# Thickness offset of an eddy-current sensor from electron surface scattering

## Premises and notation

A uniform metal film occupies $0<z<t$ between insulating, non-magnetic media. Chemical-mechanical polishing lowers its thickness $t$. Time is written $s$, and the true removal rate is $R=-dt/ds>0$. All problems use these premises.

1. The conduction electrons, of charge $-e$, form a degenerate gas with a spherical Fermi surface and Fermi speed $v_F$. They obey the linearised Boltzmann equation, and $t$ is much larger than their Fermi wavelength.
2. Scattering inside the film is described by one relaxation time $\tau$, which has its bulk value at every thickness. The mean free path is $l=v_F\tau$, and the bulk conductivity is $\sigma_0=1/\rho_0$.
3. Each surface reflects a fraction $p$ of the arriving electrons specularly and re-emits the rest diffusely. The specularity $p$, with $0\le p<1$, is the same at both surfaces and for all angles.
4. The parameters $l$, $p$ and $\sigma_0$ stay constant during the polish.

The reduced thickness is $\kappa=t/l$. The sheet conductance $G$ is the current per unit width divided by the in-plane electric field that drives it.

## Problem 1. What the sensor measures

A coil in the region $z<0$, with windings parallel to the film, is driven at angular frequency $\omega$. Fields are quasi-static and vary as $e^{i\omega s}$. One Fourier component of the coil's vector potential is $A_x=a_0e^{-kz}e^{iky}$, with $k>0$.

Treat the film as a current sheet at $z=0$ and find the field that it returns to the coil. State the conditions of this treatment, and define the thickness that the sensor reports when it uses the bulk resistivity.

### Solution

Write the total potential as $A_x=a(z)e^{iky}$. Ampère's law gives $a''-k^2a=-\mu_0 j$, where $j$ is the amplitude of the current density. Outside the film $j=0$, and the field of the film decays away from it. The solution that is continuous at the sheet is

$$
a=a_0\left(e^{-kz}+re^{kz}\right)\quad(z<0),\qquad a=a_0(1+r)e^{-kz}\quad(z>0),
$$

where $r$ is the reflection coefficient.

The electric field in the sheet is $E=-i\omega a(0)$, and the current per unit width is $GE$. Integrating Ampère's law across the sheet gives

$$
a'(0^+)-a'(0^-)=-\mu_0GE=i\omega\mu_0G\,a(0).
$$

The left side equals $-2kra_0$ and $a(0)=a_0(1+r)$, so

$$
r=-\frac{i\omega\mu_0G}{2k+i\omega\mu_0G}.\tag{1}
$$

The film enters each Fourier component through the single quantity $G$. The coil signal, which is a sum of such components, therefore measures the sheet conductance.

The sheet treatment needs a field that is uniform across the film. Inside the film $|a'/a|$ is at most of order $k+\omega\mu_0G$, so the conditions are $kt\ll1$ and $\omega\mu_0Gt\ll1$. We also require $\omega\tau\ll1$ and $kl\ll1$, so that an electron sees a constant field during a free flight. Then $G$ is the conductance in a static, uniform field.

Conversion with the bulk resistivity gives the apparent thickness $t_a$. Its shortfall is the offset $\Delta$:

$$
t_a=\rho_0G,\qquad \Delta=t-t_a.\tag{2}
$$

A positive $\Delta$ means that the sensor reads low.

## Problem 2. The electron distribution in the film

A static, uniform field $E$ acts along $x$. Find the deviation $f_1$ of the electron distribution from the equilibrium distribution $f_0(\varepsilon)$, where $\varepsilon$ is the electron energy.

### Solution

With $f_0'=df_0/d\varepsilon$, the linearised Boltzmann equation is

$$
v_z\frac{\partial f_1}{\partial z}-eEv_xf_0'=-\frac{f_1}{\tau}.
$$

In the bulk the first term vanishes and $f_1=e\tau Ev_xf_0'$. In the film we write

$$
f_1=e\tau Ev_xf_0'\,h(z,c),\qquad c=\cos\theta,
$$

where $\theta$ is the angle between the velocity and the $z$ axis. The function $h$ is the fraction of the bulk response carried by electrons of direction $c$ at position $z$. The factor $f_0'$ confines the response to the Fermi surface, where $v_z\tau=lc$. Hence

$$
lc\,\frac{\partial h}{\partial z}+h=1.
$$

For electrons leaving the surface $z=0$, which have $c>0$, the solution is $h=1-Ce^{-z/(lc)}$, with $C$ independent of $z$. The two surfaces are alike, so mirror symmetry gives the opposite direction: $h(z,-c)=h(t-z,c)$.

The constant follows from the boundary condition. Specular reflection reverses $v_z$ and keeps $v_x$, so the reflected fraction $p$ retains its deviation from equilibrium. The diffuse fraction is re-emitted isotropically. It carries no deviation, because $f_1$ is odd in $v_x$ and adds nothing to the total flux arriving at the surface. Therefore

$$
h(0,c)=p\,h(0,-c)=p\,h(t,c).
$$

Introduce $w=e^{-\kappa/c}$, the probability of crossing the film in direction $c$ without an internal collision. The boundary condition becomes $1-C=p(1-Cw)$, which gives $C=(1-p)/(1-pw)$. The result is

$$
h(z,c)=1-\frac{1-p}{1-pw}\,e^{-z/(lc)},\qquad 0<c\le1.\tag{3}
$$

Electrons leave a surface with less than the bulk response. The deficit decays over the distance $lc$, measured along the normal.

## Problem 3. Sheet conductance and offset at any thickness

Use (3) to express $G$ and $\Delta$ through a single integral. For $p=0$, reduce the integral to the exponential integrals

$$
E_n(\kappa)=\int_1^\infty u^{-n}e^{-\kappa u}\,du.
$$

### Solution

Let $N_F$ be the density of states per unit volume at the Fermi energy, including both spins. Let $\varphi$ be the azimuth of the velocity, so that $v_x=v_F\sin\theta\cos\varphi$. Summing $-ev_xf_1$ over states, with $-f_0'$ acting as a delta function at the Fermi energy, gives

$$
j(z)=e^2\tau N_Fv_F^2E\,\left\langle \sin^2\theta\,\cos^2\varphi\;h\right\rangle ,
$$

where the brackets denote the average over directions. For $h=1$ the average is $1/3$, which identifies $\sigma_0=e^2\tau N_Fv_F^2/3$. The integral of $\cos^2\varphi$ over the azimuth is $\pi$ and the full solid angle is $4\pi$, so

$$
\frac{j(z)}{\sigma_0E}=\frac34\int_{-1}^{1}(1-c^2)\,h(z,c)\,dc.\tag{4}
$$

The sheet conductance is $G=E^{-1}\int_0^t j\,dz$. By mirror symmetry the directions $c$ and $-c$ contribute equally to this integral, and

$$
G=\frac32\,\sigma_0\int_0^1(1-c^2)\left[\int_0^t h\,dz\right]dc.
$$

From (3), the inner integral is

$$
\int_0^t h\,dz=t-lc\,(1-p)\,\frac{1-w}{1-pw}.
$$

Since $\frac32\int_0^1(1-c^2)\,dc=1$, the first term contributes $\sigma_0t$. Thus $G=\sigma_0(t-\Delta)$, in agreement with the definition (2), and

$$
\Delta=\frac32\,l\,(1-p)\int_0^1c\,(1-c^2)\,\frac{1-w}{1-pw}\,dc.\tag{5}
$$

This is the Fuchs result written as a thickness offset. The integrand is positive, so the sensor reads low at every thickness.

The substitution $u=1/c$ shows that $\int_0^1c^{\,n-2}e^{-\kappa/c}\,dc=E_n(\kappa)$. For $p=0$, equation (5) therefore becomes

$$
\Delta=l\left\{\frac38-\frac32\left[E_3(\kappa)-E_5(\kappa)\right]\right\}.\tag{6}
$$

## Problem 4. The constant offset of a thick film

(a) Find the limit $\Delta_\infty$ of the offset for $t\gg l$ and bound the remainder.

(b) Explain from the current profile why this limit does not contain $t$.

(c) Find the film resistivity $\rho_f=t/G$ to first order in $l/t$. Can this truncated form be used to find the remainder of part (a)?

### Solution

**(a)** Split the last factor in (5):

$$
\frac{1-w}{1-pw}=1-\frac{(1-p)\,w}{1-pw}.
$$

The first term gives the integral $\int_0^1c(1-c^2)\,dc=1/4$. Hence $\Delta=\Delta_\infty-\delta$, with

$$
\boxed{\;\Delta_\infty=\frac38\,l\,(1-p)\;}\tag{7}
$$

and

$$
\delta=\frac32\,l\,(1-p)^2\int_0^1c\,(1-c^2)\,\frac{w}{1-pw}\,dc.
$$

Because $c\le1$, we have $w\le e^{-\kappa}$. Because $w\le1$, we have $(1-p)/(1-pw)\le1$. Inserting both inequalities gives

$$
t_a=t-\Delta_\infty+\delta,\qquad 0<\delta\le\Delta_\infty\,e^{-t/l}.\tag{8}
$$

For $t\gg l$ the sensor reads low by the constant $\Delta_\infty$. The remainder falls faster than any power of $l/t$.

**(b)** For $\kappa\to\infty$ we have $w\to0$, and the deficit in (3) becomes $(1-p)e^{-z/(lc)}$. By (4), the current lost next to one surface equals the current of a bulk layer of thickness

$$
\frac34\,(1-p)\int_0^1(1-c^2)\left[\int_0^\infty e^{-z/(lc)}\,dz\right]dc=\frac{3}{16}\,l\,(1-p).
$$

Two surfaces give (7). Each deficit decays at least as fast as $e^{-z/l}$ with distance from its surface. Polishing a thick film moves one deficit layer inward without changing it, so the net loss is metal that conducts with $\sigma_0$.

**(c)** From $G=\sigma_0(t-\Delta)$ and (8),

$$
\frac{\rho_f}{\rho_0}=\frac{t}{t-\Delta}=1+\frac{3\,l\,(1-p)}{8\,t}+O\!\left(\frac{l^2}{t^2}\right).
$$

A resistivity correction proportional to $1/t$ and a constant thickness offset are thus the same statement at first order. If the truncated form $\rho_f=\rho_0(1+\Delta_\infty/t)$ is inserted in $t_a=t\rho_0/\rho_f$, it gives

$$
\frac{t^2}{t+\Delta_\infty}=t-\Delta_\infty+\frac{\Delta_\infty^2}{t+\Delta_\infty}.
$$

The last term falls as $1/t$ and violates the bound (8) at large $t$. It is produced by the truncation, so the remainder and the rate error must be taken from (5).

## Problem 5. The inferred removal rate

The sensor reports the rate $R_a=-dt_a/ds$. Define the fractional bias $b$ by $R_a=R(1-b)$.

(a) Find $b$, its sign and its trend with thickness.

(b) Find a bound on $b$ that holds for every $p$.

(c) Find the bias of a mean rate taken between two thicknesses $t_1>t_2$.

### Solution

**(a)** By premise 4, the offset changes with time through $t$ alone. The chain rule applied to $t_a=t-\Delta$ gives

$$
R_a=R\left(1-\frac{d\Delta}{dt}\right),\qquad b=\frac1l\,\frac{d\Delta}{d\kappa}.
$$

The constant $\Delta_\infty$ drops out of this derivative, so the rate is unbiased at leading order in a thick film. To find what remains, use $dw/d\kappa=-w/c$:

$$
\frac{d}{d\kappa}\,\frac{1-w}{1-pw}=\frac{(1-p)\,w}{c\,(1-pw)^2}.
$$

Differentiating (5) under the integral then gives

$$
b=\frac32\,(1-p)^2\int_0^1(1-c^2)\,\frac{w}{(1-pw)^2}\,dc.\tag{9}
$$

The integrand is positive, so the inferred rate is lower than the true rate. The factor $w/(1-pw)^2$ increases with $w$, and $w$ increases as the film thins. The bias therefore grows steadily during the polish. As $\kappa\to0$, $w\to1$ and expression (9) tends to $\frac32\int_0^1(1-c^2)\,dc=1$. Hence $0<b<1$ at every positive thickness.

For $p=0$, equation (9) reduces to

$$
b=\frac32\left[E_2(\kappa)-E_4(\kappa)\right].\tag{10}
$$

**(b)** Since $(1-p)^2/(1-pw)^2\le1$, the bias at given $\kappa$ is largest for $p=0$. For $u\ge1$,

$$
u^{-2}-u^{-4}=(u-1)\,\frac{u+1}{u^4}\le2(u-1).
$$

Inserting this in the integrals that define (10) gives, for every $p$,

$$
b\le3\int_1^\infty(u-1)\,e^{-\kappa u}\,du=\frac{3\,e^{-\kappa}}{\kappa^2}.\tag{11}
$$

The relative thickness error $\Delta/t$ falls as $1/\kappa$, whereas the relative rate error falls exponentially. The factor $w$ in (9) shows the reason: the rate bias comes from electrons that cross from one surface to the other without an internal collision.

The relative errors of the thickness, $\Delta/t$ from (5), and of the rate, $b$ from (9), are plotted against $\kappa$ for $p=0$ and $p=1/2$, together with the bound (11). The two errors are comparable in a film thinner than the mean free path, but in a thicker film $b$ drops exponentially while $\Delta/t$ falls only as $1/\kappa$. Specular reflection lowers both.

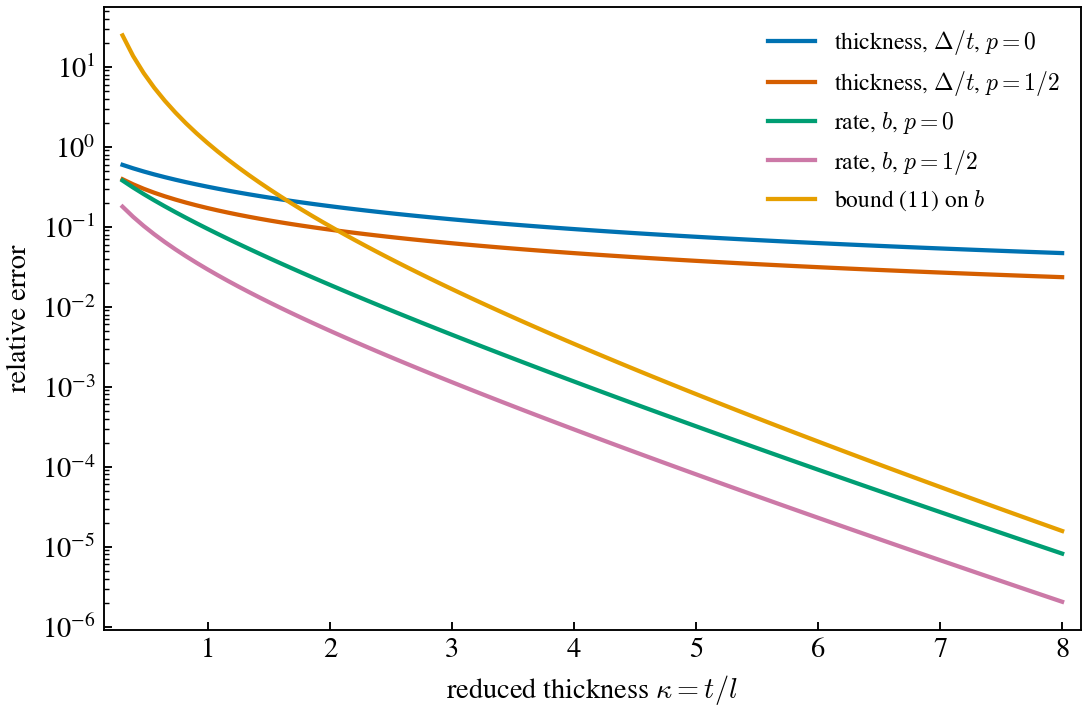

**(c)** The true and apparent mean rates refer to the same time interval. Their ratio is the ratio of the thickness changes, and the mean bias is

$$
\bar b=1-\frac{t_a(t_1)-t_a(t_2)}{t_1-t_2}=\frac{\Delta(t_1)-\Delta(t_2)}{t_1-t_2}.\tag{12}
$$

This is the average of $b$ over the thickness interval. It is smaller than the value of $b$ at the final thickness $t_2$.

## Problem 6. Endpoint and calibration

A polish at constant rate $R$ is to stop at a target thickness $t_*>\Delta_\infty$.

(a) Where does it stop if the controller waits for $t_a=t_*$?

(b) Where does it stop if $\Delta_\infty$ is first added to the reading?

(c) In the thick-film limit $\Delta=\Delta_\infty$, examine a calibration that multiplies $t_a$ by a constant chosen to make one reference film, of thickness $t_r$, read correctly. Show what two reference films provide.

### Solution

**(a)** Since $dt_a/dt=1-b>0$, each reading belongs to a single thickness. The polish stops at the root $t_e$ of

$$
t_e-\Delta(t_e)=t_*.\tag{13}
$$

The film is left too thick by $\Delta(t_e)$, and the stop comes early by the time $\Delta(t_e)/R$. For $t_e\gg l$ these errors tend to $\Delta_\infty$ and $\Delta_\infty/R$, whatever the starting thickness.

**(b)** By (8), the corrected reading is $t_a+\Delta_\infty=t+\delta$. The polish stops at the root $t_c$ of

$$
t_c+\delta(t_c)=t_*.\tag{14}
$$

The film now ends too thin, by $\delta(t_c)\le\Delta_\infty e^{-t_c/l}$. Adding a constant leaves the inferred rate unchanged.

**(c)** The required factor is $t_r/(t_r-\Delta_\infty)$, so the rescaled reading is $t_g=t_r(t-\Delta_\infty)/(t_r-\Delta_\infty)$. Its error and its rate $R_g=-dt_g/ds$ are

$$
t_g-t=-\Delta_\infty\,\frac{t_r-t}{t_r-\Delta_\infty},\qquad \frac{R_g}{R}-1=\frac{\Delta_\infty}{t_r-\Delta_\infty}.\tag{15}
$$

Films thinner than the reference still read low, and the rate now reads high. A change of scale cannot remove an additive error.

Two thick reference films, with known thicknesses $t_1$, $t_2$ and measured conductances $G_1$, $G_2$, determine the straight line $G=\sigma_0(t-\Delta_\infty)$:

$$
\sigma_0=\frac{G_1-G_2}{t_1-t_2},\qquad \Delta_\infty=\frac{t_2G_1-t_1G_2}{G_1-G_2}.
$$

By (7), the intercept fixes the product $l(1-p)$. The correction in part (b) needs this product and not its separate factors.

## Problem 7. A copper film at room temperature

Model copper at room temperature by premises 1 to 4, with the assumed parameters $l=$ 39 nm, $p=$ 0, $\rho_0=$ 1.7 × 10⁻⁸ Ω m and $v_F=$ 1.5 × 10⁶ m/s, and with the free-electron mass $m$. All results below are those of this model.

The sensor operates at 1 MHz with wave number $k=$ 1000 m⁻¹. The film is polished from $t_0=$ 1000 nm toward a target $t_*=$ 100 nm at $R=$ 5 nm/s.

(a) Check the sensor conditions and find the thick-film offset.

(b) Tabulate the reading, the offset and the rate bias as the film thins.

(c) Find the thicknesses at which the rate bias reaches 1 % and 10 %.

(d) Find the endpoint with and without the additive correction, and compare with a rescaling on the incoming film.

### Solution

**(a)** At the starting thickness, (6) gives the sheet conductance $G=(t_0-\Delta)/\rho_0=$ 58.0 S. The four parameters of Problem 1 are:

- $kt_0=$ 0.0010
- $\omega\mu_0Gt_0=$ 4.6 × 10⁻⁴
- $\omega\tau=\omega l/v_F=$ 1.6 × 10⁻⁷
- $kl=$ 3.9 × 10⁻⁵

All are much smaller than 1, and none grows as the film thins. The Fermi wavelength $2\pi\hbar/(mv_F)$ is 0.48 nm, much smaller than every thickness used below.

Equation (7) gives $\Delta_\infty=3l/8=$ **14.6 nm**. This value does not depend on the assumed $\rho_0$ or $v_F$.

**(b)** Equations (6) and (10) give the following values.

| $t$ (nm) | $\kappa$ | $t_a$ (nm) | $\Delta$ (nm) | $\Delta/t$ (%) | $b$ |
|---|---|---|---|---|---|
| 500 | 12.8 | 485.38 | 14.62 | 2.92 | 3.2 × 10⁻⁸ |
| 200 | 5.13 | 185.38 | 14.62 | 7.31 | 2.7 × 10⁻⁴ |
| 100 | 2.56 | 85.61 | 14.39 | 14.4 | 0.0082 |
| 39 | 1 | 26.67 | 12.33 | 31.6 | 0.094 |
| 20 | 0.513 | 10.56 | 9.44 | 47.2 | 0.24 |

From 500 nm to 100 nm the offset changes by 0.24 nm. At the target thickness the reading is low by 14.4 %, while the rate is low by 0.82 %.

**(c)** Because $b$ is monotonic, (10) has one root for each level. The bias reaches 1 % at $\kappa=$ 2.43, which is $t=$ 94.7 nm. It reaches 10 % at $\kappa=$ 0.963, which is $t=$ 37.6 nm.

**(d)** Without correction, (13) gives $t_e=$ 114.5 nm. The polish stops 2.9 s early and leaves 14.5 nm of excess copper. Since $t_e$ lies above the first threshold of part (c), the rate bias stays below 1 % throughout. By (12), its mean from $t_0$ to $t_e$ is 0.016 %.

With $\Delta_\infty$ added to the reading, (14) gives $t_c=$ 99.76 nm, which is 0.24 nm below the target.

With a rescaling on the incoming film, $t_r=t_0$, the thick-film formulas (15) give a reading that is still low by 13.4 nm at the target thickness and, for $t\gg l$, a rate that is high by 1.48 %. The additive correction gives the smaller thickness error at the target.

For the model copper film, a sensor that uses the bulk resistivity thus reads low by a constant **14.6 nm** when $t\gg l$. Its removal rate is correct to within 1 % down to **94.7 nm**, and is low by **9.4 %** at $t=l$.